\section*{Question}

\textbf{Why does my linewidth ignore the sign of spherical aberration, and how do I get that sign back?}

I am calculating images of an alternating phase mask at $\lambda=248$~nm. It has opaque lines separated by clear spaces whose phases alternate between $0$ and $\pi$. With no defocus I get the same image for either sign of the spherical aberration. Is that a symmetry? If so, how can the aberration be found, sign included, from linewidths?

Here are some readings, made up for the exercise and rounded as measurements would be. The numerical aperture is $\mathrm{NA}=0.6$, and the source is a thin uniform ring of radius $\sigma=0.3$ in units of the pupil radius. Two gratings of line pitch $p$ are imaged at the focus settings $z=-h,\,0,\,+h$, with $h=200$~nm. The dark lines have these widths, in nm:

\begin{center}
\begin{tabular}{ccccc}
grating & $p$ (nm) & $w_-$ at $z=-h$ & $w_0$ at $z=0$ & $w_+$ at $z=+h$\\
\hline
1 & 300 & 105.5 & 107.9 & 95.0\\
2 & 450 & 119.3 & 130.7 & 126.6
\end{tabular}
\end{center}

Each width has an independent standard uncertainty $u=0.2$~nm. At $z=0$ the displacement of the lines of grating 1 from their design positions, minus that of grating 2, is $d=-4.0$~nm, with uncertainty $u_d=0.5$~nm. I know neither the setting of zero defocus nor the printing threshold. What are the spherical aberration and the coma, how uncertain are they, and does the coma spoil the widths?

\section*{Answer}

It is a symmetry, but it applies to the even part of the wavefront as a whole, defocus included. Known steps of defocus, read on your two gratings of different pitch, reveal the sign you are missing. A second symmetry keeps the coma out of the widths to first order and puts it into the line positions. I will derive both and then invert your readings.

\subsection*{Imaging model}

Assume scalar light, mutually incoherent source points, and a thin mask whose transmission $t(\mathbf x)$ does not depend on the direction of illumination. Positions $\mathbf x$ refer to the image plane. The pupil coordinate $\boldsymbol\rho$, the source coordinate $\mathbf s$ and the mask frequency $\mathbf f$ are in units of $\mathrm{NA}/\lambda$. With $k=2\pi/\lambda$, write $t(\mathbf x)=\int T(\mathbf f)\,e^{ik\,\mathrm{NA}\,\mathbf f\cdot\mathbf x}\,d^2f$. The pupil multiplies a wave by $A\,e^{ikW}$, where the amplitude $A$ is real and the wavefront error $W$ is a length. Apart from a phase factor, the field from one source point, and the image from a source $S$ of unit total weight, are
\begin{equation}
\begin{aligned}
U_{\mathbf s}(\mathbf x)&=\int T(\mathbf f)\,A(\mathbf f+\mathbf s)\,e^{ikW(\mathbf f+\mathbf s)}\,e^{ik\,\mathrm{NA}\,\mathbf f\cdot\mathbf x}\,d^2f,\\
I(\mathbf x)&=\int S(\mathbf s)\,|U_{\mathbf s}(\mathbf x)|^2\,d^2s .
\end{aligned}
\tag{1}
\end{equation}
Let $S(-\mathbf s)=S(\mathbf s)$ and $A(-\boldsymbol\rho)=A(\boldsymbol\rho)$. Split $W=W_e+W_o$ into parts even and odd under $\boldsymbol\rho\to-\boldsymbol\rho$. Defocus, astigmatism and spherical aberration belong to $W_e$; tilt and coma belong to $W_o$.

\subsection*{The parity theorem}

\textbf{Even aberrations.} A real mask has $T(\mathbf f)^*=T(-\mathbf f)$. Conjugate the field in (1) and substitute $\mathbf f\to-\mathbf f$. The mask spectrum and the plane wave return to their original forms, while the pupil factor becomes
\begin{equation}
A(\mathbf s-\mathbf f)\,e^{-ikW(\mathbf s-\mathbf f)}
=A(\mathbf f-\mathbf s)\,e^{ik[-W_e(\mathbf f-\mathbf s)+W_o(\mathbf f-\mathbf s)]}.
\tag{2}
\end{equation}
Thus $U_{\mathbf s}(\mathbf x;W_e,W_o)^*=U_{-\mathbf s}(\mathbf x;-W_e,W_o)$. The source points $\mathbf s$ and $-\mathbf s$ have equal weight, so
\begin{equation}
I(\mathbf x;W_e,W_o)=I(\mathbf x;-W_e,W_o).
\tag{3}
\end{equation}
No expansion in $W$ was made. Your mask takes the values $0$ and $\pm1$, so it is real. If spherical aberration is the sole even term, which requires zero defocus, its sign drops out of the image. If several even terms are present, (3) reverses them all together.

\textbf{Odd aberrations.} Suppose that the mask obeys $t(-\mathbf x)=\pm t(\mathbf x)$ about the centre of a feature, so that $T(-\mathbf f)=\pm T(\mathbf f)$. The same substitution, now without conjugation, gives $U_{\mathbf s}(-\mathbf x;W_e,W_o)=\pm U_{-\mathbf s}(\mathbf x;W_e,-W_o)$. The overall sign disappears on squaring:
\begin{equation}
I(-\mathbf x;W_e,W_o)=I(\mathbf x;W_e,-W_o).
\tag{4}
\end{equation}
An alternating grating has the lower sign about the middle of each opaque line, so (4) holds for it.

Define the edges $x_L$ and $x_R$ of the feature as the points on the $x$ axis where $I$ crosses a fixed threshold $I_t$. By (4), reversing $W_o$ sends $(x_L,x_R)$ to $(-x_R,-x_L)$. The centre $\bar x=(x_L+x_R)/2$ and the width $w=x_R-x_L$ therefore satisfy
\begin{equation}
\bar x(W_e,-W_o)=-\bar x(W_e,W_o),\qquad w(W_e,-W_o)=w(W_e,W_o),
\tag{5}
\end{equation}
and by (3) both are even in $W_e$. If the image crosses the threshold with nonzero slope, the edges are smooth functions of the aberration coefficients. The width then has no term linear in an odd coefficient about $W_o=0$, and none linear in an even coefficient about $W_e=0$.

\subsection*{The image of your gratings}

Assume a clear pupil, $A=1$ for $\rho<1$ and zero outside, and the model wavefront
\begin{equation}
W=\tfrac12\mathrm{NA}^2(z-z_0)\rho^2+c\,(6\rho^4-6\rho^2+1)+g\,(3\rho^2-2)\rho_x+\tau\rho_x .
\tag{6}
\end{equation}
Here $z_0$ is the setting of zero defocus, and $c$, $g$ and $\tau$ measure spherical aberration, coma and tilt. Defocus is taken to be quadratic in $\rho$, and (6) fixes the sign of $z$. All inferred values below are parameters of this model.

Let the lines run along $y$. Since $t(-x)=-t(x)$ and $t(x+p)=-t(x)$, the mask is a sum of terms $\sin(n\pi x/p)$ with odd $n$. Its orders lie at $f_x=\pm n\nu$, where $\nu=\lambda/(2p\,\mathrm{NA})$. Both gratings satisfy $\nu+\sigma<1$ and $3\nu-\sigma>1$. For every source point the two first orders therefore pass the pupil, and the higher ones are blocked. If $b$ is the coefficient of $\sin(\pi x/p)$, (1) becomes
\begin{equation}
I(x)=\frac{b^2}{2}\Bigl[1-\operatorname{Re}\bigl(\Gamma e^{2\pi ix/p}\bigr)\Bigr],\qquad
\Gamma=\frac1{2\pi}\int_0^{2\pi}e^{ik\Delta W}\,d\theta .
\tag{7}
\end{equation}
In this average $\mathbf s=\sigma(\cos\theta,\sin\theta)$ and $\Delta W=W(\mathbf s+\nu\hat{\mathbf x})-W(\mathbf s-\nu\hat{\mathbf x})$. The minimum of (7) and its threshold crossings give
\begin{equation}
\bar x=-\frac{p}{2\pi}\arg\Gamma,\qquad
\cos\frac{\pi w}{p}=\frac{K}{|\Gamma|},\qquad K=1-\frac{2I_t}{b^2},
\tag{8}
\end{equation}
provided $|K|<|\Gamma|$. Each grating has its own unknown $K$, which does not depend on focus.

The two orders cross the pupil at $\rho_\pm^2=\nu^2+\sigma^2\pm2\nu\sigma\cos\theta$. Hence $\rho_+^2-\rho_-^2=4\nu\sigma\cos\theta$, and $\rho_+^4-\rho_-^4$ is $2(\nu^2+\sigma^2)$ times that. The coma term contributes $2g\nu(3\nu^2+3\sigma^2+6\sigma^2\cos^2\theta-2)$ to $\Delta W$, and the tilt contributes $2\tau\nu$. Collecting terms,
\begin{equation}
\begin{aligned}
k\Delta W&=X\cos\theta+\beta\cos2\theta+\gamma,\\
X&=q\,(z-z_0-Lc),\qquad q=\frac{2\pi\sigma\,\mathrm{NA}}{p},\qquad
L=\frac{12}{\mathrm{NA}^2}\,(1-2\nu^2-2\sigma^2),\\
\beta&=6k\nu\sigma^2g,\qquad \gamma=2k\nu\bigl[\tau+g\,(3\nu^2+6\sigma^2-2)\bigr].
\end{aligned}
\tag{9}
\end{equation}
The phase $\gamma$ does not affect $|\Gamma|$. By (5) the coma does not enter the widths at first order, so I set $g=0$ for now and check the remainder at the end. The average in (7) is then a Bessel function. For $|X|$ below the first zero of $J_0$, grating $j$ obeys
\begin{equation}
\cos\frac{\pi w}{p_j}=\frac{K_j}{J_0\bigl(q_j(z-z_j)\bigr)},\qquad z_j=z_0+L_jc .
\tag{10}
\end{equation}
The width curve is symmetric about a best focus $z_j$ that is linear in $c$. One grating cannot separate $c$ from $z_0$, but two gratings with different $L_j$ can.

\subsection*{Inverting the widths}

Drop the index on $p$ and $q$, and put $\psi_\pm=\pi w_\pm/p$. Dividing the two outer readings in (10) eliminates $K_j$:
\begin{equation}
\frac{J_0\bigl(q(h-z_j)\bigr)}{J_0\bigl(q(h+z_j)\bigr)}=\frac{\cos\psi_-}{\cos\psi_+}.
\tag{11}
\end{equation}
Seek $z_j$ between $-h$ and $h$. For both gratings $2qh$ is below the first zero of $J_0$, so $J_0$ and $J_1$ are positive at both arguments. The logarithmic derivative of the left side with respect to $z_j$,
\begin{equation}
D=q\left[\frac{J_1\bigl(q(h-z_j)\bigr)}{J_0\bigl(q(h-z_j)\bigr)}+\frac{J_1\bigl(q(h+z_j)\bigr)}{J_0\bigl(q(h+z_j)\bigr)}\right],
\tag{12}
\end{equation}
is then positive, and the root in this interval is unique. With $z_j$ known, either outer reading gives $K_j$, and (10) predicts the middle reading.

\begin{center}
\begin{tabular}{ccccccc}
grating & $\nu$ & $qh$ & $L$ & $z_j$ (nm) & $K_j$ & predicted $w_0$ (nm)\\
\hline
1 & $0.689$ & $0.754$ & $-4.30$ & $-62.2$ & $0.420$ & $108.05$\\
2 & $0.459$ & $0.503$ & $13.27$ & $45.2$ & $0.610$ & $130.60$
\end{tabular}
\end{center}

The middle readings were not used in the inversion, and each agrees with its prediction to within $u$. Solving the two linear equations $z_j=z_0+L_jc$ gives
\begin{equation}
c=\frac{z_2-z_1}{L_2-L_1}=6.11\ \mathrm{nm},\qquad
z_0=\frac{L_2z_1-L_1z_2}{L_2-L_1}=-35.9\ \mathrm{nm}.
\tag{13}
\end{equation}
The spherical aberration is positive in the convention (6) and amounts to $0.0246$ wavelengths.

These values show how defocus separates the two signs. Reversing $c$ alone would change the width of grating 2 at $z=+h$ from $126.6$ to $109.8$~nm. Reversing $c$ and $z-z_0$ together sends $X$ to $-X$ and leaves the width unchanged, as (3) requires.

Your six readings are compared in the figure with the width curves (10) for $c=6.11$~nm and for the opposite sign, with $z_0=-35.9$~nm and both $K_j$ held fixed. Reversing $c$ mirrors each curve about $z_0$, so the two signs give the same width at zero defocus and separate on either side of it. The readings follow the curves on which grating 2 peaks at a larger $z$ than grating 1, and this order of the best foci is what makes $c$ positive.

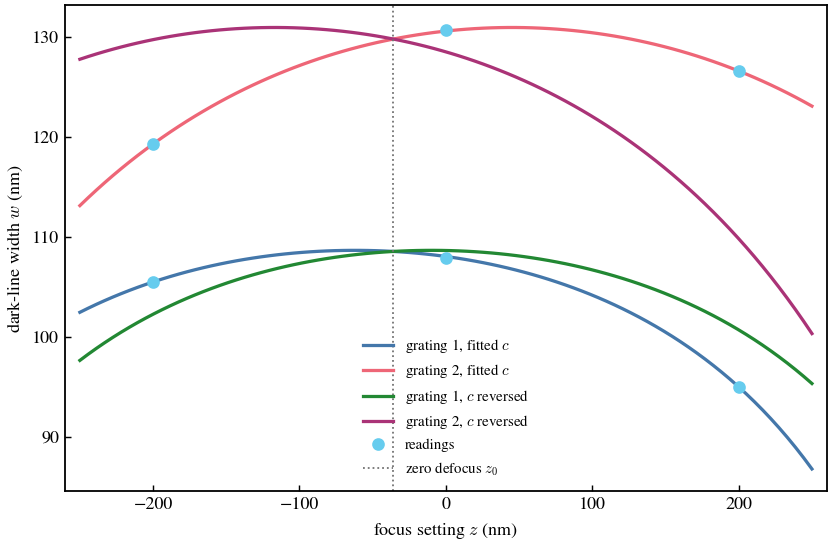

\subsection*{How the errors carry through}

Treat $\lambda$, NA, $\sigma$, the pitches and $h$ as free of error, and work to first order in the errors of the readings. Differentiating the logarithm of (11) gives
\begin{equation}
\delta z_j=a_+\,\delta w_++a_-\,\delta w_-,\qquad a_\pm=\pm\frac{\pi\tan\psi_\pm}{pD}.
\tag{14}
\end{equation}
For independent readings the uncertainty of $z_j$ is $u_j=u\sqrt{a_+^2+a_-^2}$.

\begin{center}
\begin{tabular}{cccc}
grating & $a_+$ & $a_-$ & $u_j$ (nm)\\
\hline
1 & $5.12$ & $-6.61$ & $1.67$\\
2 & $6.49$ & $-5.85$ & $1.75$
\end{tabular}
\end{center}

The two best foci come from separate readings, so their errors are independent, and (13) gives
\begin{equation}
u_c=\frac{\sqrt{u_1^2+u_2^2}}{L_2-L_1}=0.14\ \mathrm{nm},\qquad
u_{z_0}=\frac{\sqrt{L_2^2u_1^2+L_1^2u_2^2}}{L_2-L_1}=1.3\ \mathrm{nm}.
\tag{15}
\end{equation}
The covariance of $c$ and $z_0$ is $-(L_2u_1^2+L_1u_2^2)/(L_2-L_1)^2$, which makes their correlation coefficient $-0.42$. The denominator $L_2-L_1=24(\nu_1^2-\nu_2^2)/\mathrm{NA}^2$ vanishes for equal pitches, so at fixed $u_j$ the uncertainty $u_c$ falls as the pitches move apart, as long as both gratings satisfy $\nu+\sigma<1$ and $3\nu-\sigma>1$.

Shared errors follow from the same formulas. A common offset of the focus scale moves $z_1$ and $z_2$ equally; it changes $z_0$ and cancels from $c$. A common bias $\epsilon$ in all the widths moves each $z_j$ by $(a_++a_-)\epsilon$, and so changes $c$ by $0.12\,\epsilon$.

Compare this with a single reading at zero defocus, even granting that $K$ and $z_0$ are known without error. There $X=-qLc$, and $1/J_0(X)=1+X^2/4+O(X^4)$ turns (10) into
\begin{equation}
w=\frac p\pi\arccos K-\kappa c^2+O(c^4),\qquad
\kappa=\frac{p\,q^2L^2}{4\pi}\,\frac{K}{\sqrt{1-K^2}} .
\tag{16}
\end{equation}
The linear term is absent, as the theorem demands. For grating 2, $\kappa=0.0307\ \mathrm{nm}^{-1}$. To this order, any $|c|$ below $\sqrt{u/\kappa}=2.6$~nm changes the width by less than its uncertainty. At the value in (13), the reading would give $|c|$ with an uncertainty $u/(2\kappa|c|)=0.53$~nm, more than three times $u_c$, and would leave the sign undetermined.

\subsection*{The coma}

The average of $\cos2\theta\,e^{iX\cos\theta}$ over the ring is $-J_2(X)$. Expanding (7) in $\beta$ therefore gives $\Gamma=e^{i\gamma}[J_0(X)-i\beta J_2(X)+O(\beta^2)]$. Since $pk\nu/\pi=1/\mathrm{NA}$, (8) yields
\begin{equation}
\bar x=-\frac{\tau}{\mathrm{NA}}-\frac{g}{\mathrm{NA}}\left[3\nu^2+6\sigma^2-2-3\sigma^2\frac{J_2(X)}{J_0(X)}\right]+O(g^3).
\tag{17}
\end{equation}
There is no term in $g^2$, because tilt merely translates the image and the remaining displacement is odd in $g$ by (5). The tilt cancels between the gratings. To first order $d=\bar x_1-\bar x_2=Gg$, where
\begin{equation}
G=-\frac{3}{\mathrm{NA}}\left[\nu_1^2-\nu_2^2-\sigma^2\left(\frac{J_2(X_1)}{J_0(X_1)}-\frac{J_2(X_2)}{J_0(X_2)}\right)\right]=-1.32
\tag{18}
\end{equation}
and $X_j=-q_jz_j$ at $z=0$. Your displacement reading gives $g=d/G=3.0$~nm. With $G$ held at its fitted value, the uncertainty is $u_d/|G|=0.4$~nm. Because position is odd in the coma, this one focus setting supplies the sign as well as the size.

Finally, put this $g$ into the full average (7), keep the fitted $z_j$ and $K_j$, and recompute the six widths from (8). The largest change is $0.012$~nm, less than a tenth of $u$. The coma that your placement reading implies therefore does not spoil the widths from which $c=(6.11\pm0.14)$~nm was obtained.